\section*{How well can shot noise let me locate a blurred alignment mark?}

I have a bright-field image of a box mark in visible light. Along the measuring direction the box has two edges, and each is smeared by a Gaussian blur of 300 nm. The box is slightly darker than its surroundings. If photon counting is the sole source of noise, what is the smallest standard deviation with which I can find the position of the mark? I expected it to grow in proportion to the blur, but I was told that it grows as the square root. Where does that come from?

\section*{Answer}

For $M$ well-separated edges and a small step, the least standard deviation is
\begin{equation}
\sigma_0=\frac{1}{D}\sqrt{\frac{2\sqrt{\pi}\,sB}{M}} .
\label{eq:result}
\end{equation}
Here $s$ is the standard deviation of the Gaussian blur, $B$ is the number of detected photons per unit length in the bright surroundings, and $D$ is the drop in that number inside the mark. Both densities refer to the measuring direction $x$, after summing the image along the edges and over the exposure. The derivation finds a lower bound on the error, then an estimator that reaches it as $D/B\to0$.

\subsection*{1. Premises}

\begin{enumerate}
\item Counts in separate pixels are independent Poisson variables. There is no other noise.
\item The mark moves rigidly. Its edges lie at $x_0+a_k$, with known offsets $a_k$ and unknown position $x_0$.
\item The edges alternate between entering and leaving a dark region, and $0<D<B$.
\item The edges are well separated: $|a_j-a_k|\gg s$ for $j\ne k$. The field of view extends many $s$ beyond the outer edges.
\item $B$, $D$ and $s$ are known, and a reference position $x_r$ near the mark is available.
\end{enumerate}

Let $\Phi$ be the cumulative distribution function of the standard normal distribution. The expected photon density is
\begin{equation}
\lambda(x;x_0)=B-D\,h(x-x_0),\qquad
h(y)=\sum_{k=1}^{M}\epsilon_k\,\Phi\!\left(\frac{y-a_k}{s}\right),
\label{eq:model}
\end{equation}
with $\epsilon_k=+1$ on entering a dark region and $-1$ on leaving it, starting with $+1$. The function $h$ is a Gaussian average of a sharp profile that equals 1 in dark regions and 0 elsewhere. Hence $0\le h\le1$, and
\begin{equation}
B-D\le\lambda\le B .
\label{eq:range}
\end{equation}

\subsection*{2. A lower bound from photon statistics}

Let pixel $i$ record $n_i$ photons with mean $\mu_i(x_0)=\int_i\lambda\,dx$. A dot denotes a derivative with respect to $x_0$. The logarithm of the probability of the whole record is
\begin{equation}
\ln p=\sum_i\left(n_i\ln\mu_i-\mu_i-\ln n_i!\right),
\end{equation}
so its derivative is
\begin{equation}
U=\frac{\partial\ln p}{\partial x_0}
=\sum_i\frac{\dot\mu_i}{\mu_i}\,(n_i-\mu_i).
\end{equation}
A Poisson count has mean and variance both equal to $\mu_i$, and the pixels are independent. Therefore
\begin{equation}
\langle U\rangle=0,\qquad
\langle U^2\rangle=\sum_i\frac{\dot\mu_i^2}{\mu_i}.
\label{eq:score}
\end{equation}

Let $T$ be an estimator with finite variance that is unbiased at the reference position to first order:
\begin{equation}
\langle T\rangle=x_r,\qquad
\frac{d\langle T\rangle}{dx_0}=1
\qquad\text{at }x_0=x_r .
\label{eq:unbiased}
\end{equation}
The second condition says that a small shift of the mark shifts the mean estimate by the same amount. Without it, a constant guess would have no variance and would measure nothing.

Take $\langle|T|\rangle$ to be finite for all pixel means near $\mu_i(x_r)$. Then $\langle T\rangle$ is an exponential times a convergent power series in the $\mu_i$, and it may be differentiated term by term. Since $\dot p=pU$, this gives $\langle TU\rangle=1$. With $\langle U\rangle=0$ it follows that $\langle(T-x_r)U\rangle=1$, and the Cauchy--Schwarz inequality yields
\begin{equation}
1\le\operatorname{Var}(T)\,\langle U^2\rangle .
\label{eq:cr}
\end{equation}
This is the Cram\'er--Rao bound.

The pixel size can be removed. Applying the Cauchy--Schwarz inequality inside one pixel gives
\begin{equation}
\dot\mu_i^2=\left(\int_i\frac{\dot\lambda}{\sqrt\lambda}\sqrt\lambda\,dx\right)^2
\le\mu_i\int_i\frac{\dot\lambda^2}{\lambda}\,dx .
\end{equation}
Dividing by $\mu_i$, summing over pixels and extending the integral to the whole line, which can only increase it, I find
\begin{equation}
\langle U^2\rangle\le I,\qquad
I=\int_{-\infty}^{\infty}\frac{\dot\lambda^2}{\lambda}\,dx,
\qquad \operatorname{Var}(T)\ge\frac1I .
\label{eq:fisher}
\end{equation}
The quantity $I$ is the Fisher information of the photon positions.

From Eq.~\eqref{eq:model}, $\dot\lambda=D\,h'(x-x_0)$. The lower limit in Eq.~\eqref{eq:range} then gives
\begin{equation}
I\le\frac{D^2J}{B-D},\qquad
J=\int_{-\infty}^{\infty}h'(y)^2\,dy,
\end{equation}
and hence
\begin{equation}
\operatorname{Var}(T)\ge\frac{B-D}{D^2J}.
\label{eq:lower}
\end{equation}

\subsection*{3. The integral over the edges}

The derivative of the profile is a sum of Gaussians:
\begin{equation}
h'(y)=\sum_k\epsilon_k\,g(y-a_k),\qquad
g(y)=\frac{e^{-y^2/(2s^2)}}{\sqrt{2\pi}\,s}.
\end{equation}
Squaring it requires the overlap of two Gaussians a distance $a$ apart. Completing the square,
\begin{equation}
y^2+(y-a)^2=2\left(y-\frac a2\right)^2+\frac{a^2}{2},
\end{equation}
so that
\begin{equation}
\int_{-\infty}^{\infty}g(y)\,g(y-a)\,dy
=\frac{e^{-a^2/(4s^2)}}{2\pi s^2}
\int_{-\infty}^{\infty}e^{-(y-a/2)^2/s^2}\,dy
=\frac{e^{-a^2/(4s^2)}}{2\sqrt\pi\,s}.
\label{eq:overlap}
\end{equation}
The last step uses $\int e^{-z^2/s^2}dz=\sqrt\pi\,s$. Summing over all pairs of edges,
\begin{equation}
J=\frac{1}{2\sqrt\pi\,s}\sum_{j,k}\epsilon_j\epsilon_k\,
e^{-(a_j-a_k)^2/(4s^2)} .
\end{equation}
The $M$ terms with $j=k$ each contribute 1. Premise 4 lets the other terms be dropped, which leaves
\begin{equation}
J=\frac{M}{2\sqrt\pi\,s}.
\label{eq:J}
\end{equation}
For a box of width $w$, keeping the cross terms multiplies this by $1-e^{-w^2/(4s^2)}$.

With Eq.~\eqref{eq:J}, the definition in Eq.~\eqref{eq:result} is the same as $\sigma_0^2=B/(D^2J)$. The lower bound \eqref{eq:lower} becomes
\begin{equation}
\operatorname{Var}(T)\ge\sigma_0^2\left(1-\frac DB\right).
\label{eq:lower2}
\end{equation}

\subsection*{4. An estimator that reaches the bound}

A lower bound alone does not show that such an error can be achieved. Take pixels much narrower than $s$, with centres $x_i$, and weight each count by the slope of the expected profile:
\begin{equation}
T=x_r+\frac{1}{DJ}\sum_i h'(x_i-x_r)\,
\bigl[n_i-\mu_i(x_r)\bigr].
\label{eq:estimator}
\end{equation}
In the limit of narrow pixels, sums of means become integrals over $\lambda$. The mean is
\begin{equation}
\langle T\rangle=x_r+\frac{1}{DJ}\int h'(x-x_r)
\bigl[\lambda(x;x_0)-\lambda(x;x_r)\bigr]dx .
\label{eq:mean}
\end{equation}
At $x_0=x_r$ this equals $x_r$. Its derivative there is
\begin{equation}
\frac{d\langle T\rangle}{dx_0}
=\frac{1}{DJ}\int h'(x-x_r)\,D\,h'(x-x_r)\,dx=1 ,
\end{equation}
so both conditions in Eq.~\eqref{eq:unbiased} hold.

The variance at $x_0=x_r$ follows from the independence of the counts:
\begin{equation}
\operatorname{Var}(T)=\frac{1}{D^2J^2}\int h'(y)^2\,[B-D\,h(y)]\,dy .
\end{equation}
Near each isolated edge, $h-\frac12$ is odd about the edge while $h'^2$ is even. The product integrates to zero, so $\int h'^2h\,dy=J/2$ and
\begin{equation}
\operatorname{Var}(T)=\frac{B-D/2}{D^2J}
=\sigma_0^2\left(1-\frac{D}{2B}\right).
\label{eq:upper}
\end{equation}

Let $\sigma_{\min}$ be the least standard deviation in the limit of narrow pixels. It cannot exceed the error of this particular estimator, so Eqs.~\eqref{eq:lower2} and \eqref{eq:upper} enclose it:
\begin{equation}
\sigma_0\sqrt{1-\frac DB}\;\le\;\sigma_{\min}\;\le\;
\sigma_0\sqrt{1-\frac{D}{2B}} .
\label{eq:sandwich}
\end{equation}
Both limits tend to $\sigma_0$ as $D/B\to0$. This proves Eq.~\eqref{eq:result} for a small step.

\subsection*{5. If the reference position is slightly wrong}

Let $u=x_0-x_r$ be the true displacement, with the edge separations large compared with $|u|$ as well. Differentiating Eq.~\eqref{eq:mean} with respect to $u$ and using the overlap \eqref{eq:overlap} for each edge gives
\begin{equation}
\frac{d\langle T\rangle}{du}
=\frac1J\int h'(y)\,h'(y-u)\,dy=e^{-u^2/(4s^2)} .
\end{equation}
Integrating from $u=0$,
\begin{equation}
\langle T\rangle-x_r=\sqrt\pi\,s\,
\operatorname{erf}\!\left(\frac{u}{2s}\right).
\label{eq:response}
\end{equation}
The response equals $u$ to first order and increases steadily with $u$, so the mean reading identifies the displacement.

A box has a further advantage. With $x_r$ at the reference centre of the box, $h$ is even and $h'$ is odd. The subtracted term in Eq.~\eqref{eq:estimator} then sums to zero on a pixel grid symmetric about $x_r$, and the estimator needs no value for the background $B$.

\subsection*{6. Why the square root}

The slope of a blurred edge is proportional to $D/s$, so its square falls as $1/s^2$. The region where the slope is appreciable has a width proportional to $s$. The information, which is the squared slope integrated over that region and divided by $B$, therefore falls as
\begin{equation}
\frac{D^2}{s^2}\times\frac{s}{B}=\frac{D^2}{sB}.
\end{equation}
The error is the inverse square root of the information, so it grows as $\sqrt s$ at fixed $B$, $D$ and $M$. Your linear expectation accounts for the loss of slope, but leaves out the larger number of photons that take part in locating a wider edge.

The dependence on exposure follows from the same formula. Multiplying the exposure by $q$ multiplies both $B$ and $D$ by $q$, so $\sigma_0$ falls as $1/\sqrt q$.

\subsection*{7. Your box mark}

Take $s=300$ nm as the standard deviation of the blur and $M=2$. For a model image, I assume a box width of 6000 nm, a background of $B=200000$ detected photons per nm and a step of $D=20000$ photons per nm. The step is then 0.10 of the background. The overlap term $e^{-w^2/(4s^2)}$ is below one part in a million, so the edges count as well separated.

Equation~\eqref{eq:result} gives
\begin{equation}
\sigma_0=\frac{1}{D}\sqrt{\sqrt\pi\,sB}
=0.516\ \text{nm}.
\end{equation}
The limits in Eq.~\eqref{eq:sandwich} are 0.4892 nm and 0.5026 nm. Integrating Eq.~\eqref{eq:fisher} numerically with the full $\lambda$ in the denominator gives $1/\sqrt I=0.5024$ nm, which lies between them. In this model, shot noise permits the mark to be located to about 0.52 nm, although each edge is blurred by 300 nm.

The error $\sigma_0$ climbs ever more slowly as the blur widens, whereas a linear law matched to it at $s=300$ nm gives too large an error for wider blurs and too small a one for narrower blurs. Both are plotted against $s$ for $M=2$, with $B=200000$ and $D=20000$ photons per nm held fixed.

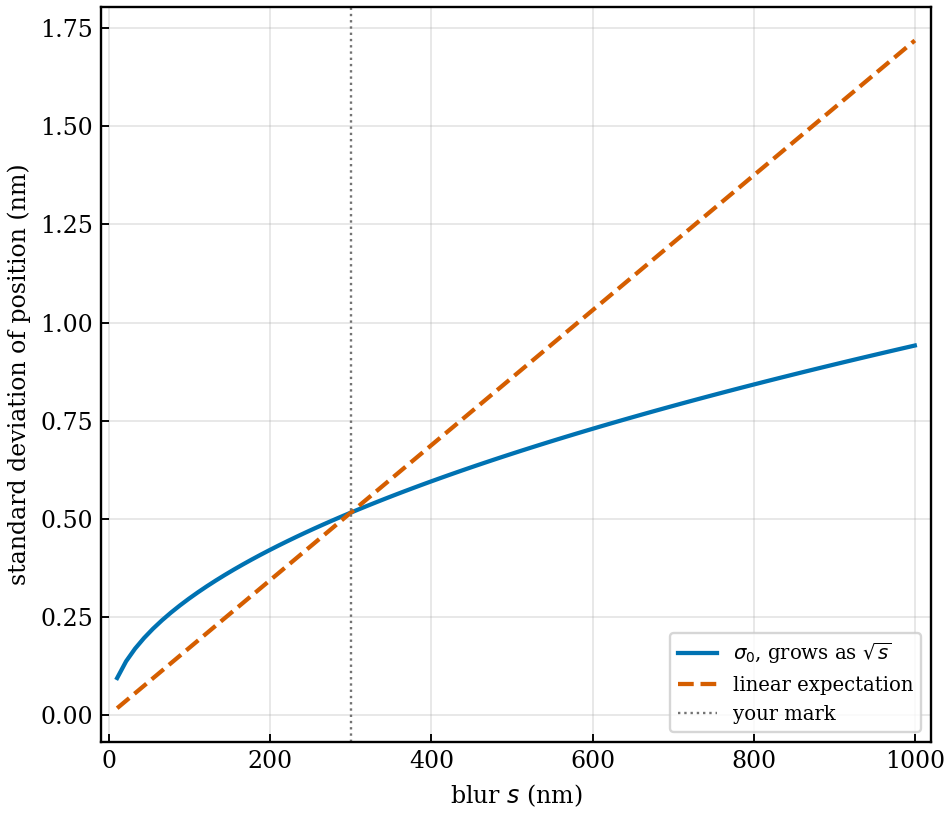

